\section*{Reduced energy of the sputtering-yield maximum}

\subsection*{Statement}

An ion with atomic number $Z_1$, mass $M_1$ and laboratory kinetic energy $E$ strikes a target of atoms with atomic number $Z_2$ and mass $M_2$, initially at rest. Gaussian units are used, so $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$ when the charge $q_e$ is given in SI units. With $a$ the screening length of the ion--atom potential, the reduced energy is
\begin{equation}
\epsilon=\frac{a}{Z_1Z_2e^2}\,\frac{M_2}{M_1+M_2}\,E .
\label{eq:eps}
\end{equation}

The yield $Y$, in atoms removed per ion, is taken at a fixed angle of incidence as
\begin{equation}
Y(E)=Q\,s_n(\epsilon),\qquad Q>0,
\label{eq:yield}
\end{equation}
where $Q$ and $a$ do not depend on $E$. The threshold factor is thereby set to one. For the Thomas--Fermi nuclear stopping $s_n$ the fit in the Bohdansky yield formula is used:
\begin{equation}
s_n(\epsilon)=\frac{c_0\sqrt{\epsilon}\,\ln(\epsilon+\beta)}
{1+c_1\sqrt{\epsilon}-c_2\epsilon+c_3\epsilon^{3/2}} .
\label{eq:fit}
\end{equation}
Its coefficients are assumed parameters of the model: $c_0=3.441$, $\beta=2.718$, $c_1=6.355$, $c_2=1.708$ and $c_3=6.882$. They are the same for every ion--target pair.

\textbf{Result.} Under these premises $Y(E)$ has exactly one maximum for $E>0$. It lies at
\begin{equation}
\epsilon_*=0.330,
\label{eq:result}
\end{equation}
or 0.33 to two figures, and hence at the ion energy
\begin{equation}
E_{\max}=\epsilon_*\,\frac{Z_1Z_2e^2}{a}\,\frac{M_1+M_2}{M_2}.
\label{eq:energy}
\end{equation}
The number $\epsilon_*$ is universal in this sense: it depends on the coefficients of the fit and not on the pair. The energy $E_{\max}$ depends on the pair through the charges, the masses and $a$.

The nuclear stopping $s_n$, equal to $Y/Q$ under these premises, is plotted against the reduced energy $\epsilon$ on a logarithmic scale, with the coefficients of the fit held at their stated values. It rises to a single broad maximum of height 0.409 at $\epsilon_*=0.330$, marked by the vertical line, and falls beyond it.

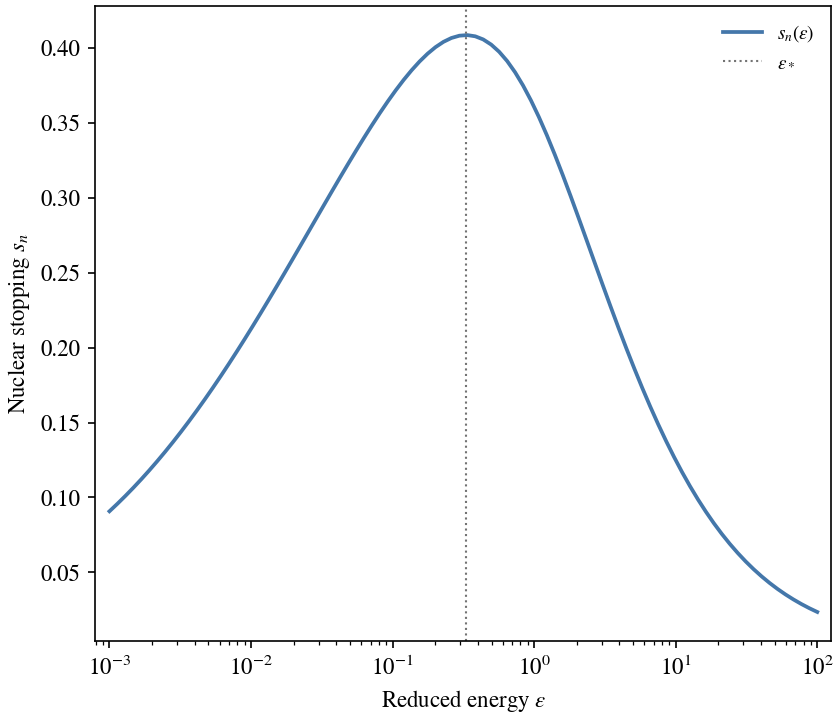

\subsection*{Application: a silver contact film under silver ions}

The film is treated as a model target with $Z_1=Z_2=Z=47$, and ion and target atom are given equal masses. The mass factor in \eqref{eq:energy} is then 2. The screening length is taken by the convention
\begin{equation}
a=\frac{k\,a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},\qquad
k=\frac12\left(\frac{3\pi}{4}\right)^{2/3},
\label{eq:screen}
\end{equation}
with $a_0$ the Bohr radius. For equal atomic numbers this is $a=k a_0/(\sqrt2\,Z^{1/3})$. Inserting it in \eqref{eq:energy} gives
\begin{equation}
E_{\max}=\frac{2\sqrt2\,\epsilon_*}{k}\,Z^{7/3}\,\frac{e^2}{a_0}.
\label{eq:self}
\end{equation}
The model has $a=0.0918$~\AA\ and $E_{\max}=229$~keV. This energy belongs to the stopping model with the stated fit and screening length.

\subsection*{Notation for the proofs}

Put $x=\sqrt{\epsilon}>0$ and divide numerator and denominator of \eqref{eq:fit} by $x$. Then
\begin{equation}
s(x)=s_n(x^2)=c_0\,\frac{n(x)}{q(x)},
\label{eq:ratio}
\end{equation}
with
\begin{equation}
n(x)=\ln(x^2+\beta),\qquad
q(x)=\frac1x+c_1-c_2x+c_3x^2 .
\label{eq:nq}
\end{equation}
Since $\beta>1$, $n$ is positive. Since $c_2^2<4c_1c_3$, the quadratic $c_1-c_2x+c_3x^2$ has no real zero, and it is positive because $c_3>0$. Hence $q$ is positive too. The derivatives needed are
\begin{align}
n'&=\frac{2x}{x^2+\beta}, & n''&=\frac{2(\beta-x^2)}{(x^2+\beta)^2},\nonumber\\
q'&=-\frac1{x^2}-c_2+2c_3x, & q''&=\frac2{x^3}+2c_3 .
\label{eq:derivs}
\end{align}

\subsection*{First derivation: the sign of the slope}

\textbf{Step 1: stationary condition.} The quotient rule gives
\begin{equation}
s'(x)=-\frac{c_0}{q^2}\,J(x),\qquad J=q'n-q\,n'.
\label{eq:slope}
\end{equation}
The stopping rises where $J<0$ and falls where $J>0$. Written out, $J=0$ reads
\begin{equation}
\left(2c_3x-c_2-\frac1{x^2}\right)\ln(x^2+\beta)
=\frac{2x}{x^2+\beta}\left(\frac1x+c_1-c_2x+c_3x^2\right).
\label{eq:stationary}
\end{equation}
The prefactor $c_0$ has dropped out, so it has no influence on the position of the maximum.

\textbf{Step 2: $J$ increases.} The products $q'n'$ cancel on differentiation, which leaves
\begin{equation}
J'=q''n-q\,n''.
\label{eq:Jprime}
\end{equation}
If $x^2\ge\beta$, then $n''\le0$, and $J'\ge q''n>0$.

If $x^2<\beta$, set $u=x^2/\beta$, so that $0<u<1$ and
\begin{equation}
n''=\frac2\beta\,\frac{1-u}{(1+u)^2}>0 .
\label{eq:nu}
\end{equation}
The identity $(1+u)^2-8u(1-u)=(3u-1)^2\ge0$ yields
\begin{equation}
\frac{u(1-u)}{(1+u)^2}\le\frac18 .
\label{eq:bound}
\end{equation}
Dropping the negative term $-c_2x$ from $q$ can only increase $q\,n''$. The three remaining terms obey
\begin{equation}
\frac{n''}{x}\le\frac{1}{4x^3},\qquad
c_1n''\le\frac{2c_1}{\beta},\qquad
c_3x^2n''\le\frac{c_3}{4}.
\label{eq:three}
\end{equation}
The first and third follow from \eqref{eq:bound} after $\beta$ is replaced by $x^2/u$. The second follows from $(1-u)/(1+u)^2<1$. Together with $n>\ln\beta$ they give
\begin{equation}
J'\ge\frac{2}{x^3}\left(\ln\beta-\frac18\right)
+\left(2c_3\ln\beta-\frac{c_3}{4}-\frac{2c_1}{\beta}\right).
\label{eq:lower}
\end{equation}
For the stated coefficients $\ln\beta=1.00$ exceeds $1/8$, and the second bracket equals $7.37$. Both terms are positive, so $J$ increases strictly for all $x>0$.

\textbf{Step 3: one zero.} As $x\to0$, $q'n$ behaves as $-\ln\beta/x^2$ while $q\,n'$ tends to $2/\beta$. Thus $J\to-\infty$. As $x\to\infty$, the leading terms are
\begin{equation}
J\simeq 2c_3x\,(2\ln x-1)\to+\infty .
\label{eq:large}
\end{equation}
A continuous, strictly increasing function with these limits has one zero $x_*$. By \eqref{eq:slope}, $s$ rises up to $x_*$ and falls beyond it, so the zero is the unique global maximum.

\textbf{Step 4: value and energy.} The numerical root of \eqref{eq:stationary} is $x_*=0.5748$. Squaring it gives $\epsilon_*=0.3303$, which is \eqref{eq:result}. Because $\epsilon$ is proportional to $E$ with a positive factor, the maximum over $\epsilon$ is also the maximum over $E$. Solving \eqref{eq:eps} for $E$ at $\epsilon=\epsilon_*$ gives \eqref{eq:energy}. $\square$

\subsection*{Second derivation: the highest attainable level}

This route replaces the slope of the quotient by a family of concave functions, and it obtains the energy from the collision diameter.

\textbf{Step 1: levels.} For a number $\lambda>0$ define
\begin{equation}
G_\lambda(x)=c_0n(x)-\lambda q(x)=q(x)\,[\,s(x)-\lambda\,].
\label{eq:G}
\end{equation}
Since $q>0$, the stopping reaches the level $\lambda$ at $x$ if and only if $G_\lambda(x)\ge0$.

\textbf{Step 2: concavity.} From \eqref{eq:derivs}, $n''\le2/\beta$ and $q''>2c_3$ for all $x>0$. Therefore
\begin{equation}
G_\lambda''=c_0n''-\lambda q''<\frac{2c_0}{\beta}-2\lambda c_3 .
\label{eq:concave}
\end{equation}
The function $G_\lambda$ is strictly concave whenever
\begin{equation}
\lambda\ge\lambda_0=\frac{c_0}{\beta c_3}=0.184.
\label{eq:lambda0}
\end{equation}

\textbf{Step 3: existence and uniqueness.} The function $s$ is continuous and positive. It tends to zero as $x\to0$, where $q$ diverges and $n$ stays finite, and as $x\to\infty$, where $q$ grows as $x^2$ and $n$ logarithmically. It therefore attains a greatest value $\lambda_*$. The trial point $x=1$ gives the level
\begin{equation}
\lambda_1=s(1)=\frac{c_0\ln(1+\beta)}{1+c_1-c_2+c_3}=0.361>\lambda_0 .
\label{eq:trial}
\end{equation}
Hence $\lambda_*\ge\lambda_1>\lambda_0$, and $G_{\lambda_*}$ is strictly concave. By \eqref{eq:G} it is nowhere positive, and it vanishes at each point where $s=\lambda_*$. Such points are maxima of a strictly concave function, which has at most one. The maximum of $s$ is unique; call its position $x_*$.

\textbf{Step 4: raising the level.} Start from $\lambda_1$ and repeat
\begin{equation}
x_j=\text{the maximiser of }G_{\lambda_j},\qquad \lambda_{j+1}=s(x_j).
\label{eq:iterate}
\end{equation}
The maximiser exists because $G_{\lambda_j}\to-\infty$ at both ends of the range, and it is unique by concavity. Comparing the value of $G_{\lambda_j}$ at $x_j$ with that at $x_*$ gives
\begin{equation}
q(x_j)(\lambda_{j+1}-\lambda_j)\ge q(x_*)(\lambda_*-\lambda_j)\ge0 .
\label{eq:converge}
\end{equation}
The levels thus never decrease, and they are bounded by $\lambda_*$, so their increments tend to zero. All $x_j$ lie in the set where $s\ge\lambda_1$. This set is closed and stays away from both $0$ and $\infty$, so $q(x_j)$ is bounded on it. The left side of \eqref{eq:converge} tends to zero, which forces $\lambda_j\to\lambda_*$. By continuity and the uniqueness of the maximum, $x_j\to x_*$.

The first three steps are:
\begin{center}
\begin{tabular}{ccc}
\hline
$j$ & level $\lambda_j$ & $\epsilon_j=x_j^2$\\
\hline
1 & 0.3607 & 0.3565\\
2 & 0.4084 & 0.3304\\
3 & 0.4086 & 0.3303\\
\hline
\end{tabular}
\end{center}
The third position agrees with the root of \eqref{eq:stationary} within a relative difference of $10^{-4}$. This gives \eqref{eq:result} again.

\textbf{Step 5: energy from the collision diameter.} Let the ion have speed $v$, so that $E=M_1v^2/2$. The kinetic energy of relative motion is
\begin{equation}
E_c=\frac12\,\frac{M_1M_2}{M_1+M_2}\,v^2=\frac{M_2}{M_1+M_2}\,E .
\label{eq:relative}
\end{equation}
Let $b$ be the closest distance in a head-on collision of the bare charges. There the relative motion stops, and energy conservation gives $E_c=Z_1Z_2e^2/b$. Comparison with \eqref{eq:eps} shows that
\begin{equation}
\epsilon=\frac ab .
\label{eq:diameter}
\end{equation}
At the yield maximum $b=a/\epsilon_*$, that is $b=3.03\,a$. Inserting this distance in the energy balance gives
\begin{equation}
\frac{M_2}{M_1+M_2}\,E_{\max}=\epsilon_*\,\frac{Z_1Z_2e^2}{a},
\label{eq:balance}
\end{equation}
which is \eqref{eq:energy}. $\square$

\subsection*{A criterion for small threshold effects}

Let the yield carry the additional factor
\begin{equation}
g(E)=\left[1-\left(\frac{E_{\rm th}}E\right)^{2/3}\right]
\left(1-\frac{E_{\rm th}}E\right)^2,\qquad E>E_{\rm th},
\label{eq:threshold}
\end{equation}
with threshold energy $E_{\rm th}<E_{\max}$. Both factors of $g$ are positive and increase with $E$. For $E_{\rm th}<E\le E_{\max}$ the stopping does not decrease, so the product $s_ng$ has a positive slope there. Its maximum lies above $E_{\max}$.

To find the shift at lowest order, put $z=\ln(E/E_{\max})$ and $\delta=E_{\rm th}/E_{\max}$. Near $z=0$,
\begin{equation}
\ln s_n\simeq{\rm const}-\frac{\kappa}{2}z^2,\qquad
\ln g\simeq{\rm const}+\gamma z .
\label{eq:expand}
\end{equation}
Differentiating $\ln g$ gives the slope
\begin{equation}
\gamma=\frac23\,\frac{\delta^{2/3}}{1-\delta^{2/3}}+\frac{2\delta}{1-\delta}.
\label{eq:gamma}
\end{equation}
For the curvature, \eqref{eq:slope} gives $(\ln s)'=-J/(nq)$, where the prime denotes $d/dx$. Since $d/dz=(x/2)\,d/dx$ and $J(x_*)=0$,
\begin{equation}
\kappa=\frac{x_*^2\,J'(x_*)}{4\,n(x_*)\,q(x_*)}=0.176.
\label{eq:kappa}
\end{equation}
The sum of the two expansions is stationary at $z=\gamma/\kappa$. Threshold effects on the position are small when
\begin{equation}
\frac{\gamma}{\kappa}\ll1 .
\label{eq:criterion}
\end{equation}
For the silver model with an assumed threshold $E_{\rm th}=20$~eV, $\gamma/\kappa=0.0085$. Solving the stationary condition of the full product near $E_{\max}$ gives an upward shift of 0.84 per cent.

\subsection*{What each route assumes}

\textbf{Both routes} assume the yield law \eqref{eq:yield} with $Q$ and $a$ independent of energy, a threshold factor equal to one, and the fit \eqref{eq:fit} with its stated coefficients. Another stopping function requires a new determination of $\epsilon_*$. The silver energy assumes in addition equal masses and the screening length \eqref{eq:screen}.

\textbf{The first route} assumes that the stopping function can be differentiated. Its uniqueness proof uses the positivity of $q$ and the two inequalities
\begin{equation}
\ln\beta>\frac18,\qquad
2c_3\ln\beta>\frac{c_3}{4}+\frac{2c_1}{\beta}.
\label{eq:conditions}
\end{equation}
It takes the reduced energy as a definition and inverts it.

\textbf{The second route} assumes that the stopping is a ratio with positive denominator, that it vanishes at both ends of the energy range, and that one trial level exceeds $\lambda_0$. It uses the curvatures of $n$ and $q$, but neither the slope of their quotient nor the inequalities \eqref{eq:conditions}, apart from $\beta>1$. Its energy step uses non-relativistic two-body mechanics. The bare Coulomb collision serves there to define the length $b$; screening enters through $a$ and $s_n$.